An n-channel MOS transistor, gate and input both at 1.2 V and body grounded, charges a capacitor $C=10$ fF from 0 V. Its current can be found in two ways: let the output rise and record its voltage $V$ against time $t$, or hold the output at $V$ with a voltage source and read the steady current $I$. Both were computed at 300 K for an idealized long-channel device without leakage. The held-output currents are drawn as times $C\phi_t/I$, where $\phi_t=kT/q=25.85$ mV.

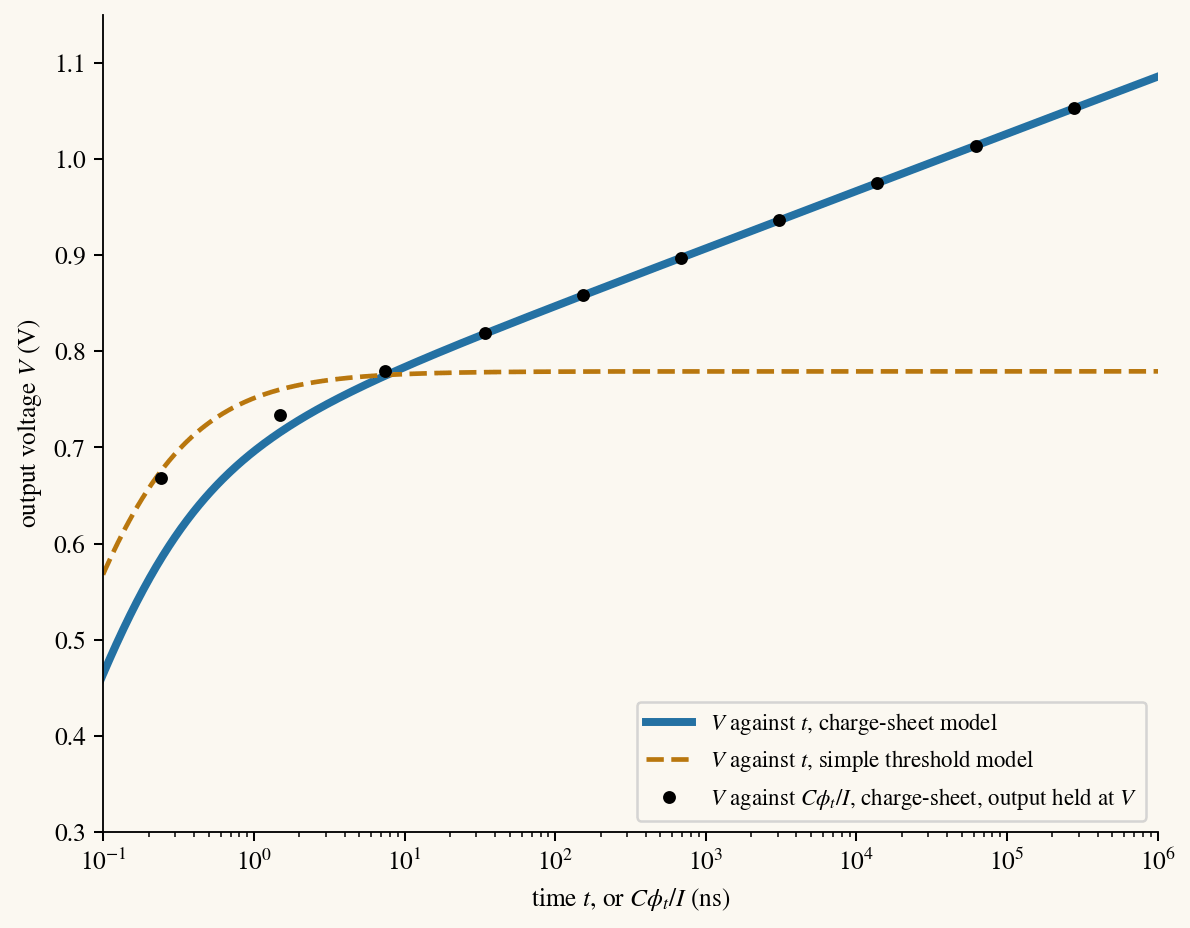

**Exercise**

1. Suppose you have only the blue transient. What current would flow with the output held at 1.0 V? Use the black points to justify your method.
2. Find the horizontal distance between the leftmost black point and the blue curve. From this distance alone, predict the slope of the blue curve at that voltage, in mV per decade of time.
3. The channel is made twice as wide, with $C$ unchanged. At $t=100$ µs, what happens to the charging current and to the output voltage?

**Solution**

The capacitor receives $I=C\,dV/dt$, and the transient uses the same $I(V)$ as the held output. Writing the derivative on a logarithmic time axis gives

$$I=\frac{C}{t}\frac{dV}{d\ln t}\quad\Rightarrow\quad \frac{t}{C\phi_t/I}=\frac{1}{\phi_t}\frac{dV}{d\ln t}.$$

The left side compares the times of curve and point at equal $V$. The horizontal offset therefore measures the slope of the blue curve in units of $\phi_t$.

**1.** Around 1.0 V the points lie on the curve, so the ratio is 1 and $I=C\phi_t/t$. The blue curve reaches 1.0 V at about $3.5\times10^4$ ns:

$$I\approx\frac{(10^{-14}\ \mathrm{F})(0.02585\ \mathrm{V})}{3.5\times10^{-5}\ \mathrm{s}}\approx 7\ \mathrm{pA}.$$

In a real circuit, a leakage of 10 pA from the output would stop the rise just before this voltage.

**2.** The leftmost point sits at about 0.24 ns; the blue curve reaches the same height at about 0.6 ns. The ratio is 2.5, so the slope is

$$2.5\,\phi_t\ln 10\approx 150\ \mathrm{mV\ per\ decade}.$$

Lay a ruler along the blue curve at that height to check. The recipe of part 1 would give a current 2.5 times too small here, because the current does not yet follow the exponential law that makes the late slope equal to $\phi_t$ per unit of $\ln t$.

**3.** Doubling the width doubles $I$ at every $V$, so each voltage is reached in half the time and the whole blue curve moves left by a factor of 2. On its straight part, this raises the output at fixed time by $\phi_t\ln2\approx18$ mV. That rise halves the current again, exactly undoing the gain from the width. The current stays at $C\phi_t/t\approx2.6$ pA: at late times, the clock, the capacitor and the temperature set it, while the transistor's width shows only in the voltage.